# Appendix A. One-mode model of the best blackbody temperature and the in-band fraction

The share of blackbody emission that falls in a narrow band is fixed by the mean energy of a single field mode, measured against a total that grows as the fourth power of the temperature. This appendix solves that one-mode model in closed form and evaluates it at 11.2 nm. It then shows that the maximum of the model is an upper bound for every band of the same area, and derives the leading correction for a band of finite width.

## A.1 Premises and conventions

The source, a model of a tin plasma, is an opaque body at a single temperature $T$ with emissivity 1 at all wavelengths. It radiates into vacuum, so its emission is that of a small opening in a cavity filled with equilibrium radiation. That radiation is isotropic, and an energy density $\rho$ in any spectral interval gives an exitance (power per emitting area) $c\rho/4$. A share of the emitted power therefore equals the corresponding share of the cavity energy. All shares below are shares of the total radiated power.

A band from $\lambda_1$ to $\lambda_2$ has the centre $\lambda_0=\sqrt{\lambda_1\lambda_2}$ and the logarithmic width $b=\ln(\lambda_2/\lambda_1)$. Since $(\lambda_2-\lambda_1)/\lambda_0=2\sinh(b/2)$, the width $b$ tends to $d\lambda/\lambda$ as the band narrows. With Planck's constant $h$, the speed of light $c$ and Boltzmann's constant $k$, the photon energy at the centre and its ratio to the thermal energy are

$$E=\frac{hc}{\lambda_0},\qquad x=\frac{E}{kT}.$$

The cavity volume $V$ is taken large enough for the modes to be counted as a continuum. Each wave vector occupies a volume $(2\pi)^3/V$ of reciprocal space and carries two polarisations. With $q=2\pi/\lambda$, the number of modes in a spectral interval is

$$dZ=2\,\frac{4\pi q^2\,|dq|}{(2\pi)^3/V}=\frac{8\pi V}{\lambda^3}\,\frac{|d\lambda|}{\lambda}.\tag{A1}$$

## A.2 The model

The model consists of one harmonic oscillator with the levels $jE$, $j=0,1,2,\dots$, measured from its ground state. Boltzmann weights give the mean photon number

$$n=\frac{\sum_{j\ge0} j\,e^{-jx}}{\sum_{j\ge0} e^{-jx}}=-\frac{d}{dx}\ln\frac{1}{1-e^{-x}}=\frac{1}{e^x-1}.\tag{A2}$$

The band is represented by $Z=8\pi Vb/\lambda_0^3$ copies of this oscillator, the mode density (A1) at the centre multiplied by the width. Its energy is $ZEn$.

The rest of the spectrum enters through the total energy $U$. Giving each mode in (A1) the mean energy that follows from (A2), and substituting $t=hc/(\lambda kT)$, yields the Stefan–Boltzmann law:

$$U=\frac{8\pi V(kT)^4}{(hc)^3}\int_0^\infty\frac{t^3\,dt}{e^t-1}=\frac{8\pi^5V(kT)^4}{15\,(hc)^3}.\tag{A3}$$

The total and in-band exitances are accordingly

$$M=\frac{cU}{4V}=\sigma T^4,\qquad M_b=\frac{cZEn}{4V}=\frac{2\pi hc^2\,b}{\lambda_0^4}\,n,\tag{A4}$$

with $\sigma=2\pi^5k^4/(15h^3c^2)$. In their ratio, wavelength and temperature combine into the single variable $x$:

$$\eta_0=\frac{ZEn}{U}=b\,g(x),\qquad g(x)=\frac{15}{\pi^4}\,\frac{x^4}{e^x-1}.\tag{A5}$$

## A.3 The optimum in closed form

Let $D=x\,d/dx$, which equals $-T\,d/dT$ at fixed $\lambda_0$. Equation (A2) gives $Dn=-x\,n(1+n)$, so that

$$D\ln g=4-p,\qquad p=\frac{d\ln n}{d\ln T}=x(1+n)=\frac{x}{1-e^{-x}}.\tag{A6}$$

The function $p$ is the local exponent with which the energy of the mode grows with temperature. Heating raises the share while $p$ exceeds the exponent 4 of the total, and lowers it once $p$ has fallen below 4.

The derivative

$$\frac{dp}{dx}=\frac{1-(1+x)e^{-x}}{(1-e^{-x})^2}$$

is positive because $e^x>1+x$ for $x>0$. Thus $p$ rises monotonically from 1 at $x\to0$ to infinity, and the equation $p=m$ has one positive root $x_m$ for each $m>1$. Written as $x=m(1-e^{-x})$, it rearranges to

$$(x-m)\,e^{x-m}=-m\,e^{-m}.$$

The Lambert function, defined by $W(z)e^{W(z)}=z$, has two real branches at this argument. The lower branch returns $x=0$, a root introduced by the multiplication with $1-e^{-x}$. The principal branch $W_0$ gives

$$x_m=m+W_0(-m\,e^{-m}).\tag{A7}$$

The share has its single maximum at $m=4$, marked below by an asterisk. There $x_*(1+n_*)=4$, which removes the exponential from (A5):

$$x_*=4+W_0(-4e^{-4}),\qquad n_*=\frac{4-x_*}{x_*},\qquad g_*=\frac{15}{\pi^4}\,x_*^3\,(4-x_*).\tag{A8}$$

The values are $x_*$ = 3.9207, $n_*$ = 0.02023 and $g_*$ = 0.7360. The best temperature and the best share follow as

$$kT_*=\frac{hc}{x_*\lambda_0},\qquad \eta_*=g_*\,b.\tag{A9}$$

The best temperature is inversely proportional to the wavelength. The best share depends on the relative width of the band and is independent of its position.

## A.4 The ladder of levels cannot be shortened

One mode is the fewest that can hold in-band energy, so a smaller model would have to have fewer levels. Keep the lowest $L$ levels and leave $Z$ and $U$ unchanged. The partition sum becomes $(1-e^{-Lx})/(1-e^{-x})$, and its logarithmic derivative gives

$$n_L=\frac{1}{e^x-1}-\frac{L}{e^{Lx}-1}.\tag{A10}$$

The subtracted term is positive for every finite $L$. A shortened ladder therefore falls below (A5) at every temperature, and the complete ladder is needed to reproduce it.

For two levels, $n_2=1/(e^x+1)$, and the maximum of $x^4n_2$ requires $x=4(1+e^{-x})$. The steps of Section A.3 then give

$$\tilde x=4+W_0(4e^{-4}),\qquad \tilde g=\frac{15}{\pi^4}\,\tilde x^3\,(\tilde x-4).$$

With $\tilde x$ = 4.0684 and $\tilde g$ = 0.7095, the two-level maximum lies 3.6 % below $g_*$.

## A.5 Numbers at 11.2 nm

At $\lambda_0$ = 11.2 nm the photon energy is 110.7 eV. Equation (A9) gives $kT_*$ = 28.23 eV, or $T_*$ = 3.28 × 10⁵ K. For a band of width $b$ = 0.02 the best share is 1.47 %. By (A4), the source then emits 6.54 × 10¹⁰ W/cm² in total, of which 9.62 × 10⁸ W/cm² lie in the band.

The optimum differs from the temperatures that place the peak of the spectrum at $\lambda_0$. At fixed $T$, the exitance per unit wavelength is proportional to $x^5n$ and peaks at $p=5$. The exitance per unit frequency is proportional to $x^3n$ and peaks at $p=3$. Equation (A7) covers all three criteria:

| Criterion at $\lambda_0$ | $m$ | $x_m$ | $kT$ (eV) | $\eta_0$ (%) | $M_b$ (W/cm²) |
|---|---|---|---|---|---|
| Peak per unit wavelength | 5 | 4.965 | 22.3 | 1.32 | 3.34 × 10⁸ |
| Largest share | 4 | 3.921 | 28.2 | 1.47 | 9.62 × 10⁸ |
| Peak per unit frequency | 3 | 2.821 | 39.2 | 1.24 | 3.01 × 10⁹ |

The in-band exitance rises through the table because $n$ increases monotonically with $T$. The temperature $T_*$ thus maximises the in-band power for a given total radiated power, whereas a source of given area keeps gaining in-band power above $T_*$. Solving $g(x)=fg_*$ on both sides of the maximum for $f$ = 0.9 shows that the share stays above this fraction of its best value for $kT$ between 22.5 and 36.3 eV.

A band of the same relative width at 13.5 nm has the same best share, reached at $kT_*$ = 23.4 eV. Because $M\propto T_*^4\propto\lambda_0^{-4}$ at the optimum, the best source for 11.2 nm radiates 2.11 times as much power per area as the best source for 13.5 nm.

How closely must the source be held at its best temperature? The plot shows the share $\eta_0$ of (A5) against $kT$ for $b$ = 0.02 at both wavelengths, and the maximum is broad: the curve for 11.2 nm lies above the line at 0.9 of the best share from 22.5 to 36.3 eV. On the logarithmic temperature axis the curve for 13.5 nm has the same shape and the same height of 1.47 %, and is only shifted to lower temperatures.

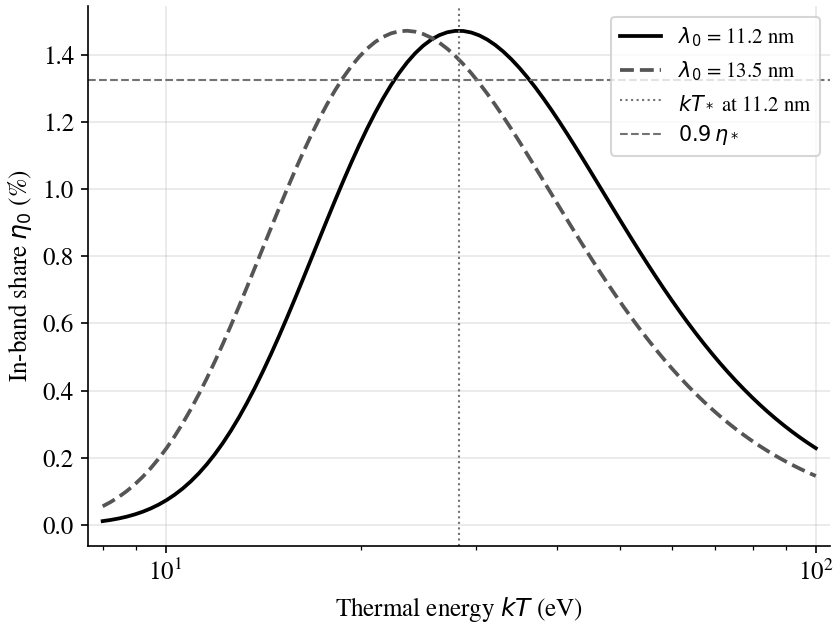

## A.6 Comparison with the general statement

Let $u=\ln(\lambda_0/\lambda)$, and let a band be described by a response $R(u)$ between 0 and 1 with the finite, nonzero area $A=\int R\,du$. A mode at $u$ has the reduced energy $xe^u$. Summing the mean energies of all modes with the density (A1) and the weight $R$, and dividing by (A3), gives the share for the full Planck spectrum:

$$\eta=\int R(u)\,G(s+u)\,du,\qquad G(s)=g(e^s),\quad s=\ln x.\tag{A11}$$

A flat band with $R=1$ has $A=b$. In the limit of small width, (A11) becomes

$$d\eta=\frac{15}{\pi^4}\,\frac{x^4}{e^x-1}\,\frac{d\lambda}{\lambda},$$

which is the general narrow-band statement and coincides with (A5) at every temperature. The one-mode model is (A11) with the whole area concentrated at $u=0$.

Since $R\ge0$, and since $G<g_*$ everywhere except at one point, (A11) also implies

$$\eta<g_*A\tag{A12}$$

for every band shape and every temperature. The maximum of the one-mode model is therefore an upper bound, approached as the band narrows.

### Correction for finite width

Take a band symmetric in $u$, with the second moment $\mu=A^{-1}\int u^2R\,du$ and a finite fourth moment, and let it narrow at fixed shape. The function $G$ and its derivatives are bounded, so Taylor's theorem gives

$$\eta=A\left[G(s)+\tfrac12\mu\,G''(s)+O(\mu^2)\right].\tag{A13}$$

The derivatives follow from (A6). Using $xn=p-x$,

$$Dp=p\,(1+x-p),\qquad D^2p=(1+x-p)\,Dp+p\,(x-Dp).$$

At the optimum $p=4$ and $G'=0$, so $G''=-g_*\,Dp$ and $G'''=-g_*\,D^2p$:

$$G''=-4g_*\,(x_*-3),\qquad G'''=-4g_*\,(x_*^2-9x_*+21).$$

Setting the derivative of (A13) to zero moves the maximum by $\Delta s=-\mu G'''/(2G'')$. This shift changes the height of the maximum at order $\mu^2$. With $\Delta\ln T=-\Delta s$, the relative rise $\theta$ of the best temperature and the relative deficit $\varepsilon$ of the best share are

$$\theta=\frac{T_{\rm opt}}{T_*}-1=\frac{x_*^2-9x_*+21}{2\,(x_*-3)}\,\mu+O(\mu^2),\tag{A14}$$

$$\varepsilon=1-\frac{\eta_{\max}}{g_*A}=2\,(x_*-3)\,\mu+O(\mu^2).\tag{A15}$$

The coefficients of $\mu$ are 0.5896 and 1.841. To this order a symmetric band of finite width prefers a hotter source than the one-mode model.

### The flat band without expansion

For a flat band $\mu=b^2/12$, and (A11) can be integrated term by term after expanding $1/(e^t-1)$ as a geometric series:

$$\eta=\frac{15}{\pi^4}\left[\Phi(xe^{-b/2})-\Phi(xe^{b/2})\right],\qquad \Phi(y)=\sum_{\ell=1}^\infty e^{-\ell y}\left(\frac{y^3}{\ell}+\frac{3y^2}{\ell^2}+\frac{6y}{\ell^3}+\frac{6}{\ell^4}\right).\tag{A16}$$

The derivative $d\eta/ds=G(s+b/2)-G(s-b/2)$ vanishes when $g$ is equal at the two edges:

$$e^{4b}\left[\exp(xe^{-b/2})-1\right]=\exp(xe^{b/2})-1.\tag{A17}$$

Because $p$ increases, $\ln G$ is strictly concave, and (A17) has a single positive root. For an octave, $b=\ln2$, put $y=x/\sqrt2$. The condition becomes $16(e^y-1)=e^{2y}-1$, or $e^y=15$, so the root is $x=\sqrt2\,\ln15$ = 3.830.

The table compares the solution of (A16) and (A17) with the leading terms of (A14) and (A15). The one-mode model corresponds to $\theta=\varepsilon=0$.

| $b$ | $\theta$, full | $\theta$, leading term | $\varepsilon$, full | $\varepsilon$, leading term |
|---|---|---|---|---|
| 0.02 | 1.965 × 10⁻⁵ | 1.965 × 10⁻⁵ | 6.138 × 10⁻⁵ | 6.138 × 10⁻⁵ |
| 0.2 | 0.001966 | 0.001965 | 0.006101 | 0.006138 |
| $\ln 2$ | 0.02374 | 0.02360 | 0.06863 | 0.07372 |

## A.7 A model Mo/Be mirror band

Represent a Mo/Be mirror centred at 11.2 nm by a reflectance that is Gaussian in $u$, with an assumed peak $R_0$ = 0.7 and an assumed full width at half maximum $w$ = 0.02. The reflectance is taken to be independent of angle and polarisation, and all the emission is taken to enter a train of $N$ identical mirrors. The numbers of this section belong to that model. The response of the train is

$$R(u)=R_0^N\exp\left(-\frac{4N\ln2\;u^2}{w^2}\right),$$

and the Gaussian integrals give

$$A=R_0^N\,w\,\sqrt{\frac{\pi}{4N\ln2}},\qquad \mu=\frac{w^2}{8N\ln2}.\tag{A18}$$

Inserting these in (A12) and in the leading terms of (A14) and (A15) gives:

| $N$ | $A$ | $g_*A$ (%) | $\theta$ | $\varepsilon$ |
|---|---|---|---|---|
| 1 | 0.0149 | 1.10 | 4.25 × 10⁻⁵ | 1.33 × 10⁻⁴ |
| 10 | 1.90 × 10⁻⁴ | 0.0140 | 4.25 × 10⁻⁶ | 1.33 × 10⁻⁵ |

The delivered share falls with the number of mirrors as $R_0^N/\sqrt N$, while both corrections fall as $1/N$. For either train, the best temperature and the best share differ from the one-mode values by less than one part in a thousand. For an isothermal black source and these mirror bands, the best temperature is thus $kT$ = 28.2 eV, and the best delivered share is 0.736 times the area of the response on a logarithmic wavelength scale.